Dear colleague,

The thickness of the melt film on the open melting front of a float-zone feed rod is fixed by two balances. The film has to carry away everything that melts farther out, and the component of its weight along the front has to be held by viscous stress at the solid. I derive the thickness from these balances, then the first corrections to it, which tell you at which radii the formula holds, and I close with numbers for a model of a silicon rod.

\paragraph{Premises.}
\begin{enumerate}
\item The feed rod is a vertical circular cylinder of radius $R$ that does not rotate. Its lower end, the open melting front, is part of a cone with the apex pointing down, whose generators make an angle $a$ with the horizontal, $0<a<\pi/2$. I work in the frame in which the front is at rest, and take the heating to be such that its shape stays fixed. The solid, of density $\rho_s$, moves downward in this frame at the constant speed $v$, the feed speed relative to the front.
\item The melt covers the underside of the cone as a continuous, steady, axisymmetric film that drains inward to the molten zone. No melt enters at the rim, none evaporates and none drips off.
\item The melt is an incompressible Newtonian liquid with constant density $\rho_l$, kinematic viscosity $\nu$ and surface tension $\sigma$. It does not slip on the solid.
\item The body force is gravity, with acceleration $g$; electromagnetic forces are left out of the model. The surrounding gas has a uniform pressure $p_0$, and the free surface carries no shear stress.
\item The film is thin and varies slowly along the front, and inertia and capillarity are weak. I express this below through three small parameters.
\end{enumerate}
As abbreviations I use
\begin{equation}
k=\frac{\rho_s}{\rho_l},\qquad G=g\sin a .
\end{equation}

\paragraph{Coordinates.}
Let $s$ be the distance from the rim, measured inward along a generator, and $n$ the distance from the front, measured along its normal into the melt. The point $s$ of the front lies at the radius
\begin{equation}
r=R-s\cos a . \label{eq:r}
\end{equation}
A point $(s,n)$ of the film has the distance $b$ from the axis and the height $z$ above the rim given by
\begin{equation}
b=r+n\sin a,\qquad z=-s\sin a-n\cos a . \label{eq:coord}
\end{equation}
Written with their radial and vertical components, the unit vectors are $\mathbf e_s=(-\cos a,-\sin a)$ and $\mathbf e_n=(\sin a,-\cos a)$. They are orthogonal and constant within a meridian plane, so $s$ and $n$ are Cartesian coordinates in that plane. Gravity has the component $G$ along $\mathbf e_s$ and the component $g\cos a$ along $\mathbf e_n$; the latter points away from the solid, because the film hangs beneath it.

The melt occupies $0<n<h(s)$, so the thickness $h$ is measured normal to the front. I call the velocity components along $\mathbf e_s$ and $\mathbf e_n$ respectively $u$ and $w$. A prime means $d/ds$, and by \eqref{eq:r} it equals $-\cos a\,d/dr$.

\paragraph{The mass balance.}
The solid arrives at the front with the tangential velocity $v\sin a$ and the normal velocity $v\cos a$. The absence of slip makes the tangential velocity continuous. Since the front is at rest, conservation of mass makes the product of density and normal velocity continuous. Hence
\begin{equation}
u=v\sin a,\qquad w=kv\cos a\qquad\text{at } n=0 . \label{eq:wall}
\end{equation}
No liquid crosses the steady free surface, so
\begin{equation}
w=u\,h'\qquad\text{at } n=h . \label{eq:kin}
\end{equation}
For an axisymmetric flow, incompressibility reads
\begin{equation}
\partial_s(bu)+\partial_n(bw)=0 . \label{eq:cont}
\end{equation}
Define $q$ as the volume of melt that passes the position $s$ per unit time and per unit length of the circle of radius $r$:
\begin{equation}
q=\frac1r\int_0^h b\,u\,dn . \label{eq:qdef}
\end{equation}
Differentiate $rq$ by Leibniz's rule and use \eqref{eq:cont} under the integral:
\begin{equation}
(rq)'=\bigl[b\,(uh'-w)\bigr]_{n=h}+\bigl[bw\bigr]_{n=0}=r\,kv\cos a . \label{eq:source}
\end{equation}
The first bracket vanishes by \eqref{eq:kin}, and the second is given by \eqref{eq:wall}. In terms of $r$ this is $d(rq)/dr=-kvr$. No melt enters at the rim, so $q=0$ at $r=R$, and integration gives
\begin{equation}
q=\frac{kv\,(R^2-r^2)}{2r} . \label{eq:q}
\end{equation}
Multiplied by $2\pi r\rho_l$, this says that the mass flow through the circle of radius $r$ equals $\rho_s v\,\pi(R^2-r^2)$, the mass fed per unit time through the annulus outside that circle. The angle has dropped out because the cone has $1/\cos a$ times the area of its horizontal projection, while the normal melting speed is $v\cos a$. The fifth premise has not been used so far.

\paragraph{The momentum balance.}
With $p$ the pressure and $u_b=-u\cos a+w\sin a$ the radial velocity, the steady Navier--Stokes equations projected on $\mathbf e_s$ and $\mathbf e_n$ are
\begin{align}
u\,\partial_s u+w\,\partial_n u&=-\frac{\partial_s p}{\rho_l}+G+\nu\Bigl(\nabla^2u+\frac{u_b\cos a}{b^2}\Bigr), \label{eq:nss}\\
u\,\partial_s w+w\,\partial_n w&=-\frac{\partial_n p}{\rho_l}+g\cos a+\nu\Bigl(\nabla^2w-\frac{u_b\sin a}{b^2}\Bigr), \label{eq:nsn}
\end{align}
where
\begin{equation}
\nabla^2=\partial_s^2+\partial_n^2+\frac{-\cos a\,\partial_s+\sin a\,\partial_n}{b} .
\end{equation}
The terms in $u_b$ are the projections of the radial term $-u_b/b^2$ of the vector Laplacian in cylindrical coordinates.

The free surface has its tangent along $\mathbf e_s+h'\mathbf e_n$ and its outward normal along $\mathbf e_n-h'\mathbf e_s$. Contracting the viscous stress with these two vectors turns the condition of zero shear into
\begin{equation}
(1-h'^2)(\partial_nu+\partial_sw)+2h'(\partial_nw-\partial_su)=0\qquad\text{at } n=h . \label{eq:shear}
\end{equation}
By the Young--Laplace law, the pressure at the surface is $p_0+\sigma K$ plus the normal viscous stress. Here $K$ is the sum of the principal curvatures, counted positive for a convex liquid surface. For the surface of revolution $n=h(s)$ the meridional and azimuthal curvatures add up to
\begin{equation}
K=-\frac{h''}{(1+h'^2)^{3/2}}+\frac{\sin a+h'\cos a}{(r+h\sin a)(1+h'^2)^{1/2}} .
\end{equation}
Expanded to first order in $h$, this is
\begin{equation}
K=\frac{\sin a}{r}-h''+\frac{h'\cos a}{r}-\frac{h\sin^2a}{r^2} . \label{eq:K}
\end{equation}

\paragraph{The thin-film limit.}
A balance of gravity and viscosity across a thickness $H$ gives a speed $U=GH^2/\nu$ and a flow of order $UH$, whereas \eqref{eq:q} demands a flow of order $kvR$. I therefore choose the scales
\begin{equation}
H=\Bigl(\frac{3\nu kvR}{2G}\Bigr)^{1/3},\qquad U=\frac{GH^2}{\nu}, \label{eq:scales}
\end{equation}
and form, with the capillary length $\ell=(\sigma/\rho_lg)^{1/2}$, the three numbers
\begin{equation}
\epsilon=\frac HR,\qquad \Lambda=\frac{U^2}{GR},\qquad \Gamma=\frac{\ell^2}{R^2} . \label{eq:small}
\end{equation}
They measure slenderness, inertia and capillarity. The definitions imply $kv=\tfrac23\epsilon U$, so by \eqref{eq:wall} and \eqref{eq:cont} the normal velocity is of order $\epsilon U$. Put $s=R\hat s$, $n=H\hat n$, $b=R\hat b$, $u=U\hat u$ and $w=\epsilon U\hat w$. The fifth premise now means that $\epsilon$, $\Lambda$ and $\Gamma$ tend to zero at fixed $a$, $k$ and $x=r/R$, with $0<x<1$, while the scaled fields and their derivatives stay of order one.

In \eqref{eq:nsn} the viscous terms are of order $\epsilon G$ and the inertial terms of order $\epsilon\Lambda G$. Integrated across the film, they change the pressure by an amount of order $\epsilon\rho_lGH$ at most. The normal viscous stress at the surface is of order $\rho_l\nu\epsilon U/H$, which is the same. Integration inward from the surface thus gives
\begin{equation}
p=p_0+\sigma K-\rho_lg\cos a\,(h-n)+O(\epsilon\rho_lGH),
\end{equation}
and differentiation at fixed $n$ gives
\begin{equation}
-\frac{\partial_sp}{\rho_lG}=h'\cot a-\frac{\ell^2K'}{\sin a}+O(\epsilon^2) . \label{eq:dp}
\end{equation}
The first term on the right is of order $\epsilon$, and by \eqref{eq:K} the second is of order $\Gamma$. Dividing \eqref{eq:nss} by $G=\nu U/H^2$, I obtain
\begin{equation}
\Lambda\bigl(\hat u\,\partial_{\hat s}\hat u+\hat w\,\partial_{\hat n}\hat u\bigr)
=1+\partial_{\hat n}^2\hat u-\frac{\partial_sp}{\rho_lG}+\frac{\epsilon\sin a}{\hat b}\,\partial_{\hat n}\hat u+O(\epsilon^2) . \label{eq:scaled}
\end{equation}
The no-slip condition becomes $\hat u=2\epsilon\sin a/(3k)$ at the solid, and \eqref{eq:shear} becomes $\partial_{\hat n}\hat u=O(\epsilon^2)$ at the surface. In the limit the first two terms on the right of \eqref{eq:scaled} survive, and in the original variables the problem is
\begin{equation}
\nu\,\partial_n^2u=-G,\qquad u\big|_{n=0}=0,\qquad \partial_nu\big|_{n=h}=0 . \label{eq:lead}
\end{equation}

\paragraph{The thickness.}
One integration of \eqref{eq:lead} with the surface condition gives $\nu\,\partial_nu=G(h-n)$. A second, with the condition at the solid, gives the half parabola
\begin{equation}
u=\frac G\nu\,\phi(n),\qquad \phi(n)=hn-\frac{n^2}{2} . \label{eq:u}
\end{equation}
In the same limit $b/r$ tends to one, and \eqref{eq:qdef} becomes
\begin{equation}
q=\frac G\nu\int_0^h\phi\,dn=\frac{Gh^3}{3\nu} . \label{eq:nusselt}
\end{equation}
This is the flow that a film of thickness $h$ carries, and \eqref{eq:q} is the flow that melting supplies. Equating them gives the result:
\begin{equation}
\boxed{\;h^3=\frac{3\nu v\,(\rho_s/\rho_l)\,(R^2-r^2)}{2\,r\,g\sin a}\;} \label{eq:h}
\end{equation}

With the scale \eqref{eq:scales} it reads $h=H\,[(1-x^2)/x]^{1/3}$, so the profiles for all rods, speeds and angles fall on one curve when you plot $h/H$ against $r/R$. At fixed $r/R$ the thickness grows as the cube root of $\nu vR/\sin a$; doubling the feed speed at a fixed angle multiplies it by $2^{1/3}$. Logarithmic differentiation of \eqref{eq:h} gives
\begin{equation}
h'=\frac{h\cos a}{3r}\,\frac{R^2+r^2}{R^2-r^2}>0 , \label{eq:slope}
\end{equation}
so the film thickens inward: it collects more melt and passes it through a shorter circumference. If you measure the film along the vertical, you will find $h/\cos a$ to leading order, since by \eqref{eq:coord} a vertical step advances $n$ by $\cos a$ times its length.

From \eqref{eq:u}, the mean speed $\bar u$, the surface speed and the shear stress $\tau_w$ at the solid are
\begin{equation}
\bar u=\frac qh=\frac{Gh^2}{3\nu},\qquad u\big|_{n=h}=\frac32\,\bar u,\qquad \tau_w=\rho_lGh . \label{eq:speeds}
\end{equation}
The last relation states that the solid holds the whole tangential weight of the film.

\paragraph{First corrections.}
To find how small the dropped terms are at a given radius, I restore them as perturbations. I also allow a small surface shear stress $\tau$, positive along $\mathbf e_s$, so that the fourth premise acquires a quantitative form. The perturbed problem is
\begin{equation}
\nu\,\partial_n^2u=-G-f(n),\qquad u\big|_{n=0}=v\sin a,\qquad \rho_l\nu\,\partial_nu\big|_{n=h}=\tau ,
\end{equation}
where $f$ collects the dropped terms of \eqref{eq:scaled} as a force per unit mass, evaluated with the leading solution. Multiply the equation by $\phi$ and integrate twice by parts. The function $\phi$ has second derivative $-1$; it has value $0$ and slope $h$ at the solid, and value $h^2/2$ and slope $0$ at the surface. Therefore
\begin{equation}
\int_0^hu\,dn=\frac{Gh^3}{3\nu}+\frac1\nu\int_0^hf\phi\,dn+hv\sin a+\frac{\tau h^2}{2\rho_l\nu} . \label{eq:recip}
\end{equation}
The perturbations enter additively, so that $q=(Gh^3/3\nu)(1+\Delta)$, with $\Delta$ a sum of separate contributions. With $\eta=n/h$, a force $f$ contributes
\begin{equation}
\delta=\frac3G\int_0^1f\,\Bigl(\eta-\frac{\eta^2}{2}\Bigr)d\eta . \label{eq:weight}
\end{equation}
The flow $q$ remains fixed by \eqref{eq:q}. To first order, the thickness \eqref{eq:h} is therefore to be multiplied by $1-\Delta/3$, with $\Delta$ evaluated from \eqref{eq:h} itself.

The pressure gradient \eqref{eq:dp} is uniform across the film, and for a uniform force \eqref{eq:weight} gives $f/G$. The hydrostatic and capillary contributions are thus
\begin{equation}
\delta_p=h'\cot a,\qquad \delta_c=-\frac{\ell^2K'}{\sin a} . \label{eq:dpc}
\end{equation}
In $\delta_c$ I keep all the terms of \eqref{eq:K}, since $h''$ grows without bound toward the rim.

The curvature of the cone enters in two further places. The term in $\partial_{\hat n}\hat u$ on the right of \eqref{eq:scaled} is the force $f=G(h-n)\sin a/r$, which contributes $\tfrac38h\sin a/r$. The factor $b/r=1+n\sin a/r$ in \eqref{eq:qdef} adds the flow $(\sin a/r)\int_0^h nu\,dn$, which is the fraction $\tfrac58h\sin a/r$ of \eqref{eq:nusselt}. I call their sum $\delta_g$. Together with the last two terms of \eqref{eq:recip}, each divided by \eqref{eq:nusselt}, this gives
\begin{equation}
\delta_g=\frac{h\sin a}{r},\qquad \delta_v=\frac{v\sin a}{\bar u},\qquad \delta_\tau=\frac{3\tau}{2\tau_w} . \label{eq:dgv}
\end{equation}

The inertial term requires $w$. Integrate \eqref{eq:cont} from the solid, with $b=r$ and $u$ from \eqref{eq:u}. By \eqref{eq:source} and \eqref{eq:nusselt}, the starting value is $kv\cos a=(G/\nu)\,[h^2h'-h^3\cos a/(3r)]$, and the result is
\begin{equation}
w=\frac{Gh^2}{\nu}\Bigl[h'\Bigl(1-\frac{\eta^2}{2}\Bigr)-\frac{h\cos a}{r}\Bigl(\frac13-\frac{\eta^2}{2}+\frac{\eta^3}{6}\Bigr)\Bigr] .
\end{equation}
At $\eta=1$ this satisfies \eqref{eq:kin}. With $\partial_su=(G/\nu)h'n$ and $\partial_nu=(G/\nu)(h-n)$, the inertial force $f=-(u\,\partial_su+w\,\partial_nu)$ is
\begin{equation}
f=-\frac{G^2h^3}{\nu^2}\Bigl[h'\Bigl(1-\eta+\frac{\eta^2}{2}\Bigr)-\frac{h\cos a}{r}(1-\eta)\Bigl(\frac13-\frac{\eta^2}{2}+\frac{\eta^3}{6}\Bigr)\Bigr] .
\end{equation}
The polynomials that multiply $h'$ and $h\cos a/r$, weighted with $\eta-\eta^2/2$ and integrated from 0 to 1, give $1/5$ and $1/35$. Inserting these in \eqref{eq:weight}, and then using \eqref{eq:nusselt}, \eqref{eq:q} and \eqref{eq:slope}, I find
\begin{equation}
\delta_i=-\frac{9q}{35\nu}\Bigl(7h'-\frac{h\cos a}{r}\Bigr)=-\frac{3kvh\cos a}{35\nu}\,\frac{2R^2+5r^2}{r^2} . \label{eq:di}
\end{equation}
This is negative, so inertia thickens the film. The total is
\begin{equation}
\Delta=\delta_i+\delta_c+\delta_p+\delta_g+\delta_v+\delta_\tau . \label{eq:total}
\end{equation}

\paragraph{Range of validity.}
Under the premises, \eqref{eq:h} holds at the radii where every term of \eqref{eq:total} is small compared with one. For the surface shear this means $|\tau|\ll\tau_w$, and the relative change of thickness is $-\tau/(2\tau_w)$. Toward the axis, the first term of \eqref{eq:K} gives $\delta_c\simeq-\ell^2\cos a/r^2$, which requires $r^2\gg\ell^2\cos a$.

Toward the rim, \eqref{eq:h} becomes $h\simeq(Bs)^{1/3}$ with $B=3\nu kv\cot a/g$. The term $-h''$ then dominates $K$, and $h'''\simeq\tfrac{10}{27}B^{1/3}s^{-8/3}$, so that
\begin{equation}
\delta_c\simeq\Bigl(\frac{s_*}{s}\Bigr)^{8/3},\qquad s_*=\Bigl(\frac{10\,\ell^2B^{1/3}}{27\sin a}\Bigr)^{3/8} . \label{eq:rim}
\end{equation}
This requires $s\gg s_*$. Both the zero of \eqref{eq:h} at the rim and its divergence on the axis therefore lie outside its range.

\paragraph{Numerical illustration.}
Take a silicon feed rod of diameter 150 mm, so that $R=75$ mm, fed at $v=3$ mm/min, with $g=9.81$ m/s$^2$. As parameters of a model front and melt I assume a cone angle of 15 degrees, $\nu=0.3$ mm$^2$/s, $\rho_s=2300$ kg/m$^3$, $\rho_l=2500$ kg/m$^3$ and $\sigma=0.8$ N/m. I set $\tau=0$ and let the film extend inward past the smallest radius in the table. The numbers that follow belong to this model.

The density ratio is $k=0.92$, and the scales \eqref{eq:scales} are $H=84.9$ $\mu$m and $U=61.0$ mm/s. The capillary length is $\ell=5.71$ mm. The parameters \eqref{eq:small} are $\epsilon=0.0011$, $\Lambda=0.0195$ and $\Gamma=0.0058$. The rim length \eqref{eq:rim} is $s_*=1.1$ mm, and the outermost radius in the table lies at $s=5.2$ mm. The table gives the flow from \eqref{eq:q}, the thickness from \eqref{eq:h}, the mean speed and wall stress from \eqref{eq:speeds}, and the corrections from \eqref{eq:dpc}, \eqref{eq:dgv} and \eqref{eq:di}.

\begin{center}
\begin{tabular}{lrrrr}
\hline
$r$ (mm) & 20 & 40 & 60 & 70 \\
\hline
$q$ (mm$^2$/s) & 6.01 & 2.31 & 0.776 & 0.238 \\
$h$ ($\mu$m) & 129 & 93.6 & 65.0 & 43.9 \\
$\bar u$ (mm/s) & 46.7 & 24.7 & 11.9 & 5.43 \\
$\tau_w$ (Pa) & 0.817 & 0.594 & 0.413 & 0.278 \\
\hline
$\delta_i$ (\%) & $-5.41$ & $-1.43$ & $-0.67$ & $-0.41$ \\
$\delta_c$ (\%) & $-7.80$ & $-1.95$ & $-0.79$ & $0.86$ \\
$\delta_p$ (\%) & $0.89$ & $0.50$ & $0.59$ & $1.09$ \\
$\delta_g+\delta_v$ (\%) & $0.19$ & $0.11$ & $0.14$ & $0.25$ \\
\hline
$-\Delta/3$ (\%) & $4.04$ & $0.92$ & $0.24$ & $-0.60$ \\
\hline
\end{tabular}
\end{center}

The last row is the first-order relative change of the thickness. Its magnitude is below 5 percent at all four radii and is largest at the innermost one, where capillarity and inertia are the two largest contributions. At $r=40$ mm, a surface shear stress would have to reach $\tau_w/50=0.012$ Pa to shift the thickness by one percent. For this model rod, \eqref{eq:h} thus gives you a film that thickens from 43.9 $\mu$m at $r=70$ mm to 129 $\mu$m at $r=20$ mm, while its mean speed rises from 5.43 mm/s to 46.7 mm/s.

Equating the flow that the film carries with the flow that melting supplies gave the thickness \eqref{eq:h}, which I plot against $r$ for the model rod ($R=75$ mm, $v=3$ mm/min, cone angle 15 degrees, $\tau=0$), together with the same thickness multiplied by $1-\Delta/3$. The two curves nearly coincide at intermediate radii. They part toward the axis, where capillarity and inertia thicken the film, and close to the rim, where capillarity thins it; there you see the formula approach the limits of its range.

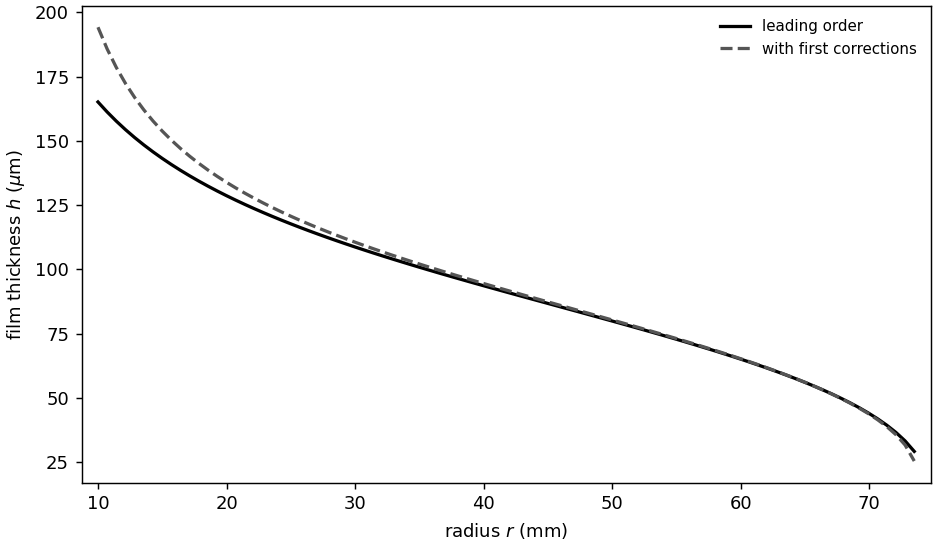

